# Closing temperature of a ditelluride stability window

Let a ditelluride MTe₂ border the metal M on its tellurium-poor side and liquid tellurium on its tellurium-rich side. Let $p_{\rm dec}$ be the partial pressure of Te₂ at which the compound coexists with M, and $p_{\rm sat}$ the partial pressure of Te₂ over the liquid. Under the premises of comment 1, $RT\ln(p_{\rm sat}/p_{\rm dec})$ equals the Gibbs energy of the reaction MTe₂ = M + 2 Te(l). If the enthalpy $\Delta H$ and entropy $\Delta S$ of this reaction are constant and positive, the window between the two pressures closes at $T_c=\Delta H/\Delta S$, and above $T_c$ no applied tellurium vapour pressure makes the compound an equilibrium phase.

### 1. On "borders": the premises

Temperatures are absolute, $R$ is the gas constant and $p^\circ$ is the standard pressure. The following premises hold on an interval that contains every temperature discussed, $T_c$ included.

- **(A) Phases.** The condensed phases are pure solid M, stoichiometric solid MTe₂ and pure liquid Te. They do not dissolve in one another, and their interfaces carry no energy. Their Gibbs energies are $g_M$ per mole of metal atoms, $g_D$ per mole of formula units and $g_L$ per mole of tellurium atoms.
- **(B) Pressure.** These three Gibbs energies depend on temperature alone: the molar volumes of the condensed phases are set to zero.
- **(C) Vapour.** The vapour is an ideal mixture of finitely many species $\mathrm{Te}_n$, among them Te₂. The metal does not enter it.
- **(D) Equilibrium.** Every exchange of matter among the phases and among the vapour species proceeds to equilibrium. No nucleation barrier keeps a phase from forming.
- **(E) Reaction data.** $\Delta H$ and $\Delta S$ are constant and positive.

### 2. On the sign and the constancy of the reaction data

The reaction is written as a decomposition into the metal and the *liquid*:

$$\mathrm{MTe_2(s)}=\mathrm{M(s)}+2\,\mathrm{Te(l)},\qquad \Delta G=g_M+2g_L-g_D. \tag{1}$$

Thus $\Delta G$ refers to one mole of formula units and is the negative of the Gibbs energy of formation from solid M and liquid Te. The reaction entropy and enthalpy are $\Delta S=-d\Delta G/dT$ and $\Delta H=\Delta G+T\Delta S$. Differentiating the second relation and using the first gives $d\Delta H/dT=T\,d\Delta S/dT$, and this common value is the heat capacity change $\Delta C_p$. The two constancy requirements in (E) are therefore the single condition $\Delta C_p=0$, under which

$$\Delta G(T)=\Delta H-T\Delta S \tag{2}$$

is a straight line in $T$.

### 3. On one potential for a vapour of many species

By (C), the species $\mathrm{Te}_n$ at partial pressure $p_n$ has the chemical potential $\mu_n=g_n^\circ+RT\ln(p_n/p^\circ)$, where $g_n^\circ(T)$ is its standard Gibbs energy per mole of molecules. Advancing the gas reaction $2\,\mathrm{Te}_n=n\,\mathrm{Te}_2$ by $d\xi$ changes the Gibbs energy by $(n\mu_2-2\mu_n)\,d\xi$. By (D) this change vanishes, so $\mu_n/n=\mu_2/2$ for every $n$. Call the common value $\mu$, the tellurium potential per mole of *atoms*. Solving $\mu_n=n\mu$ for the pressure gives

$$p_n=p^\circ\exp\frac{n\mu-g_n^\circ}{RT}. \tag{3}$$

At a given temperature one number, $\mu$, thus fixes all the partial pressures. From here on $p$ without a numerical index means the partial pressure of Te₂, for which (3) reads

$$2\mu=g_2^\circ+RT\ln\frac{p}{p^\circ}. \tag{4}$$

Since $\mu$ increases strictly with $p$, an inequality between potentials at one temperature is equivalent to the same inequality between Te₂ pressures.

### 4. On the function that is minimised

The condensed phases exchange tellurium with the vapour, so the second law applies to the two together. Treat the vapour as a reservoir at fixed $T$ and $\mu$. When the condensed phases hold $N_{\rm Te}$ moles of tellurium atoms drawn from it, its Gibbs energy has changed by $-\mu N_{\rm Te}$. Apart from a constant, the total Gibbs energy is then $\Omega=G_{\rm cond}-\mu N_{\rm Te}$, where $G_{\rm cond}$ belongs to the condensed phases. Equilibrium is the minimum of $\Omega$.

Let the sample contain $N$ moles of metal atoms, of which $x$ moles are bound in MTe₂, and let $y$ moles of liquid be present. By (A),

$$G_{\rm cond}=(N-x)g_M+xg_D+yg_L,\qquad N_{\rm Te}=2x+y,$$

with $0\le x\le N$ and $y\ge0$. Collecting the terms in $x$ and in $y$ gives

$$\Omega=Ng_M+2x(\mu_{\rm dec}-\mu)+y(\mu_{\rm sat}-\mu), \tag{5}$$

where

$$\mu_{\rm dec}=\tfrac12(g_D-g_M),\qquad \mu_{\rm sat}=g_L. \tag{6}$$

By (B), these two potentials are functions of temperature alone.

### 5. On the two edges, which are of different kinds

Expression (5) is linear in $x$ and $y$, and the two amounts vary independently. The sign of each coefficient therefore decides where the minimum lies.

**The lower edge.** For $\mu<\mu_{\rm dec}$ the coefficient of $x$ is positive, the minimum is at $x=0$, and the solid is bare metal. For $\mu>\mu_{\rm dec}$ it is negative, the minimum is at $x=N$, and all the metal is converted. At $\mu=\mu_{\rm dec}$ every $x$ gives the same $\Omega$, so M and MTe₂ coexist in any proportion. Crossing this edge downwards destroys the compound.

**The upper edge.** For $\mu<\mu_{\rm sat}$ the coefficient of $y$ is positive and no liquid is present. At $\mu=\mu_{\rm sat}$ any amount of liquid can coexist with the vapour. For $\mu>\mu_{\rm sat}$, $\Omega$ falls without bound as $y$ grows and has no minimum. A vapour held at such a potential condenses without end, and a finite amount of it condenses until its potential has dropped to $\mu_{\rm sat}$. Hence no equilibrium state has $\mu>\mu_{\rm sat}$. This edge is the end of the range of potentials that equilibrium allows.

Combining the two conditions, MTe₂ is present in an equilibrium state if and only if

$$\mu_{\rm dec}\le\mu\le\mu_{\rm sat},\qquad\text{that is,}\qquad p_{\rm dec}\le p\le p_{\rm sat}. \tag{7}$$

This is the stability window. Strictly inside it, the compound is the sole condensed phase.

### 6. On the width, and where the factor 2 goes

Inserting the two potentials (6) into (4) gives the two pressures:

$$RT\ln\frac{p_{\rm dec}}{p^\circ}=g_D-g_M-g_2^\circ,\qquad RT\ln\frac{p_{\rm sat}}{p^\circ}=2g_L-g_2^\circ. \tag{8}$$

These are the mass-action laws of MTe₂ = M + Te₂(g) and of 2 Te(l) = Te₂(g). They define $p_{\rm dec}$ and $p_{\rm sat}$ at each temperature, whichever of the two is larger. Subtract the first from the second. Both $g_2^\circ$ and $p^\circ$ cancel, and what remains is the combination in (1):

$$\boxed{RT\ln\frac{p_{\rm sat}}{p_{\rm dec}}=2(\mu_{\rm sat}-\mu_{\rm dec})=\Delta G.} \tag{9}$$

Premise (E) has not been used, so (9) holds for any temperature dependence of $\Delta G$. By (8), a change in $g_2^\circ$ shifts both edges by the same amount on a logarithmic pressure axis. The width of the window at a given temperature is set by the three condensed phases.

The width in potential per mole of atoms is $\Delta G/2$. By (3), the same width expressed through the species $\mathrm{Te}_n$ is

$$RT\ln\frac{p_{n,\rm sat}}{p_{n,\rm dec}}=\frac n2\,\Delta G. \tag{10}$$

The coefficient of $\Delta G$ in (9) is 1 because a Te₂ molecule holds as many tellurium atoms as a formula unit of MTe₂. For the pressure of atomic tellurium it is 1/2.

### 7. On the closing

Now use (E). Substituting (2) into (9) and dividing by $RT$ gives

$$\boxed{\ln\frac{p_{\rm sat}}{p_{\rm dec}}=\frac{\Delta H}{R}\left(\frac1T-\frac1{T_c}\right),\qquad T_c=\frac{\Delta H}{\Delta S}.} \tag{11}$$

The temperature derivative of this logarithm is $-\Delta H/RT^2$, which is negative, so the window narrows steadily on heating. For $T<T_c$ the logarithm is positive and (7) is an interval. At $T=T_c$ the interval has shrunk to a point. For $T>T_c$ we have $p_{\rm dec}>p_{\rm sat}$, and no pressure satisfies (7).

At $T_c$, with $\mu=\mu_{\rm dec}=\mu_{\rm sat}$, both coefficients in (5) vanish, and metal, compound, liquid and vapour coexist. The two coexistence conditions have fixed both variables, $T$ and $\mu$, in agreement with the Gibbs phase rule: two components in four phases leave $2-4+2=0$ degrees of freedom. At this point the compound turns into metal and liquid, absorbing the heat $T_c\Delta S=\Delta H$ per mole.

Both signs in (E) are needed. If $\Delta H>0$ and $\Delta S\le0$, expression (2) is positive at every temperature and the window stays open. If $\Delta H\le0$ and $\Delta S>0$, it is negative and the window is empty throughout. If both are negative, $\Delta G$ rises through zero at $\Delta H/\Delta S$, and the window opens on heating.

A prescribed margin is lost before the window closes. Setting $p_{\rm sat}/p_{\rm dec}=r>1$ in (9) gives $\Delta H-T\Delta S=RT\ln r$, so the pressures span at least the factor $r$ up to

$$T_r=\frac{\Delta H}{\Delta S+R\ln r}<T_c. \tag{12}$$

### 8. On "no applied pressure"

Above $T_c$ the edges stand in the order $\mu_{\rm sat}<\mu_{\rm dec}$. For an applied potential below $\mu_{\rm dec}$, the compound gives up its tellurium by comment 5. The remaining case is $\mu\ge\mu_{\rm dec}$, where forming the compound from metal and vapour does not raise $\Omega$. Such a vapour is supersaturated, however, and the liquid competes for the same atoms.

Take any state with $x>0$ and decompose a small amount $\delta$ of the compound into metal and liquid, so that $x\to x-\delta$ and $y\to y+2\delta$. By (5),

$$\delta\Omega=-2\delta(\mu_{\rm dec}-\mu)+2\delta(\mu_{\rm sat}-\mu)=\delta\cdot\Delta G. \tag{13}$$

The applied potential cancels, because the step leaves $N_{\rm Te}=2x+y$ unchanged and takes nothing from the vapour. For $T>T_c$ the change is negative at every $\mu$. Every state that contains the compound can therefore be lowered, and none is an equilibrium state. Premise (D) enters here by allowing the liquid to form: under the constraint $y=0$ the step would be forbidden, and $p>p_{\rm dec}$ would keep the compound as a constrained minimum.

The argument carries over to a sealed vessel with fixed amounts of both elements. The step changes neither the amount of vapour nor, by (B), its volume. It therefore changes the Helmholtz energy, which is minimised at fixed temperature and volume, by the same $\delta\cdot\Delta G$. No excess of tellurium in the charge preserves the compound above $T_c$. Below $T_c$ the reverse step lowers the energy, so metal and liquid react until one of them is used up.

### 9. On other measures of the tellurium supply

**Total pressure.** Let $P_{\rm Te}=\sum_n p_n$. From (3), $RT\,\partial p_n/\partial\mu=np_n$ at fixed temperature, so

$$RT\,\frac{\partial\ln P_{\rm Te}}{\partial\mu}=\bar n,\qquad \bar n=\frac{\sum_n np_n}{\sum_n p_n}\ge1.$$

Here $\bar n$ is the mean number of atoms per molecule. Integrating from one edge to the other and applying the mean value theorem gives

$$RT\ln\frac{P_{\rm Te,sat}}{P_{\rm Te,dec}}=\int_{\mu_{\rm dec}}^{\mu_{\rm sat}}\bar n\,d\mu=\frac{\bar n_*}{2}\,\Delta G, \tag{14}$$

where $\bar n_*$ is the value of $\bar n$ at some potential between the edges. Total pressures may thus replace Te₂ pressures in (9) when $\bar n_*=2$, as for a vapour of Te₂ alone. For any other composition the width is rescaled by the positive factor $\bar n_*/2$, and it still vanishes where $\Delta G$ does.

**A hydride source.** Add H₂ and H₂Te to the vapour as ideal gases that do not enter the condensed phases, and let $\mathrm{H_2Te}=\mathrm{H_2}+\tfrac12\mathrm{Te_2}$ be at equilibrium. With $q=p_{\rm H_2Te}/p_{\rm H_2}$ the ratio of the equilibrium partial pressures, the balance of chemical potentials reads $\mu=g^\circ_{\rm H_2Te}-g^\circ_{\rm H_2}+RT\ln q$. The standard terms cancel between the two edges, leaving

$$RT\ln\frac{q_{\rm sat}}{q_{\rm dec}}=\frac{\Delta G}{2}. \tag{15}$$

The window in $q$ spans the square root of the factor spanned by the window in $p$, and it closes at the same $T_c$.

### 10. On heating at a fixed pressure

Locating the edges separately requires one more premise.

- **(F) Vaporisation.** The reaction 2 Te(l) = Te₂(g) has a constant standard enthalpy $\Delta H_v>0$ and a constant standard entropy $\Delta S_v$, both per mole of Te₂.

Then $g_2^\circ-2g_L=\Delta H_v-T\Delta S_v$, and (8) with (1) and (2) becomes

$$\ln\frac{p_{\rm sat}}{p^\circ}=\frac{\Delta S_v}{R}-\frac{\Delta H_v}{RT},\qquad \ln\frac{p_{\rm dec}}{p^\circ}=\frac{\Delta S_v+\Delta S}{R}-\frac{\Delta H_v+\Delta H}{RT}. \tag{16}$$

Both pressures rise with temperature. The decomposition line carries the larger enthalpy, so it is the steeper one and overtakes the saturation line at $T_c$, where both equal

$$p_c=p^\circ\exp\left(\frac{\Delta S_v}{R}-\frac{\Delta H_v}{RT_c}\right). \tag{17}$$

Hold $p$ fixed and put $s=\Delta S_v-R\ln(p/p^\circ)$. If $s\le0$, the first line in (16) gives $p>p_{\rm sat}$ at every temperature, and (7) fails. If $s>0$, solving each line for the temperature gives

$$T_{\rm sat}=\frac{\Delta H_v}{s},\qquad T_{\rm dec}=\frac{\Delta H_v+\Delta H}{s+\Delta S}. \tag{18}$$

Because both edges rise with temperature, (7) is equivalent to $T_{\rm sat}\le T\le T_{\rm dec}$. Substituting $\Delta H_v=sT_{\rm sat}$ and $\Delta H=T_c\Delta S$ in (18) gives

$$T_{\rm dec}=wT_{\rm sat}+(1-w)T_c,\qquad w=\frac{s}{s+\Delta S}. \tag{19}$$

Since $0<w<1$, the decomposition temperature lies between $T_{\rm sat}$ and $T_c$. For $p<p_c$ we have $T_{\rm sat}<T_c$, hence $T_{\rm sat}<T_{\rm dec}<T_c$, and the compound is stable over a range of temperatures. Raising $p$ lowers $s$ and so raises both ends of this range, which meet at $T_c$ when $p=p_c$. For $p>p_c$ the order is $T_c<T_{\rm dec}<T_{\rm sat}$ and the range is empty.

The quotient of enthalpy and entropy for the gas-forming reaction MTe₂ = M + Te₂(g) is $(\Delta H_v+\Delta H)/(\Delta S_v+\Delta S)$. By (18) it is the value of $T_{\rm dec}$ at $p=p^\circ$, and it changes with the choice of standard pressure. The closing temperature is the quotient for reaction (1), which contains no gas.

### 11. On what premises (A) and (B) contribute

**An intermediate telluride.** Widen (A) to admit a stoichiometric phase $\mathrm{MTe}_\nu$ with $0<\nu<2$ and Gibbs energy $g_\nu$ per mole of metal. Per mole of metal it contributes $g_\nu-\nu\mu$ to $\Omega$, against $g_D-2\mu$ for the ditelluride. The ditelluride must then also satisfy $\mu\ge\mu_\nu=(g_D-g_\nu)/(2-\nu)$. Subtracting (6) gives

$$\mu_\nu-\mu_{\rm dec}=\frac{\Gamma}{2-\nu},\qquad \Gamma=\left(1-\frac\nu2\right)g_M+\frac\nu2\,g_D-g_\nu. \tag{20}$$

The quantity $\Gamma$ is the Gibbs energy of splitting $\mathrm{MTe}_\nu$ into M and MTe₂. If $\Gamma\le0$, the new condition follows from the old one, MTe₂ still borders M, and (9) stands. If $\Gamma>0$, the lower edge moves up to $\mu_\nu$, and the right side of (9) becomes $\Delta G-2\Gamma/(2-\nu)$. The step in (13) remains available in both cases, so $T_c$ remains an upper bound on the temperature at which the ditelluride is an equilibrium phase.

**Finite volumes.** Replace (B) by constant molar volumes $v_M$, $v_D$ and $v_L$, and let $\Delta H$ and $\Delta S$ refer to $p^\circ$. Since $\partial g/\partial P=v$, each Gibbs energy gains $v(P-p^\circ)$ at total pressure $P$. With $\Delta V=v_M+2v_L-v_D$, equation (2) becomes $\Delta G=\Delta H-T\Delta S+\Delta V(P-p^\circ)$, which vanishes at

$$T_c(P)=\frac{\Delta H}{\Delta S}+\frac{\Delta V}{\Delta S}\,(P-p^\circ). \tag{21}$$

The potential $\mu$ still cancels in (13). Pressure thus moves the closing temperature through the mechanical term, whichever gas exerts it, and (B) sets this term to zero.

### 12. Numerical illustration

Take a model ditelluride with the assumed values $\Delta H$ = 60 kJ/mol and $\Delta S$ = 45 J/(mol K). For its liquid assume $\Delta H_v$ = 110 kJ/mol and $\Delta S_v$ = 90 J/(mol K), with $p^\circ$ = 100 kPa. Let (A) to (F) hold from 800 K to 1400 K. All the results below belong to this model.

By (11) the window closes at $T_c$ = 1333 K. In the table, $\Delta G$ follows from (2) and the pressure ratio from (9), so neither depends on the vaporisation parameters. The separate pressures follow from (16).

| $T$ (K) | $\Delta G$ (kJ/mol) | $p_{\rm sat}/p_{\rm dec}$ | $p_{\rm dec}$ (kPa) | $p_{\rm sat}$ (kPa) |
|---|---|---|---|---|
| 800 | 24.0 | 36.9 | 0.00895 | 0.330 |
| 1000 | 15.0 | 6.07 | 1.49 | 9.02 |
| 1200 | 6.0 | 1.82 | 44.9 | 81.8 |
| 1333 | 0 | 1 | 246 | 246 |
| 1400 | -3.0 | 0.773 | 512 | 395 |

At 1000 K the Te₂ pressure may vary by a factor of 6.07, and the hydride ratio of (15) by a factor of 2.46. By (12), a factor of 10 in Te₂ pressure is available up to 935 K.

At a fixed Te₂ pressure of 1 kPa, (18) makes the compound stable from 857 K to 981 K. At 100 kPa the range is narrower and runs from 1222 K to 1259 K. At 300 kPa, which exceeds $p_c$ = 246 kPa, avoiding condensation requires at least 1360 K while avoiding decomposition requires at most 1351 K, so the range is empty.

The Te₂ pressure at each edge of the window, $p_{\rm sat}$ and $p_{\rm dec}$ from (16), is plotted on a logarithmic axis against temperature for the assumed $\Delta H$, $\Delta S$, $\Delta H_v$ and $\Delta S_v$. The compound is stable in the wedge above $p_{\rm dec}$ and below $p_{\rm sat}$, which narrows on heating and ends where the curves cross, at $T_c$ = 1333 K and $p_c$ = 246 kPa. The horizontal line at 1 kPa enters the wedge at $T_{\rm sat}$ = 857 K and leaves it at $T_{\rm dec}$ = 981 K.

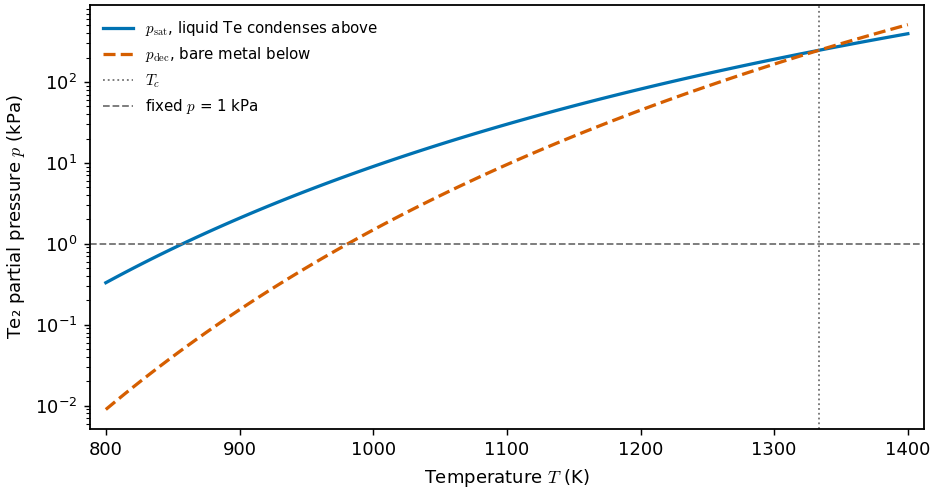

With an assumed $\Delta V$ = 10 cm³/mol in place of (B), a total pressure of 1000 kPa raises the closing temperature by 0.20 K according to (21). With (B) in force, the last row of the table lies beyond the closing: at 1400 K the compound would need 512 kPa of Te₂, but the vapour condenses at 395 kPa. By (13), each mole of MTe₂ that decomposes there into metal and liquid lowers $\Omega$ by 3.0 kJ, whatever tellurium pressure is applied.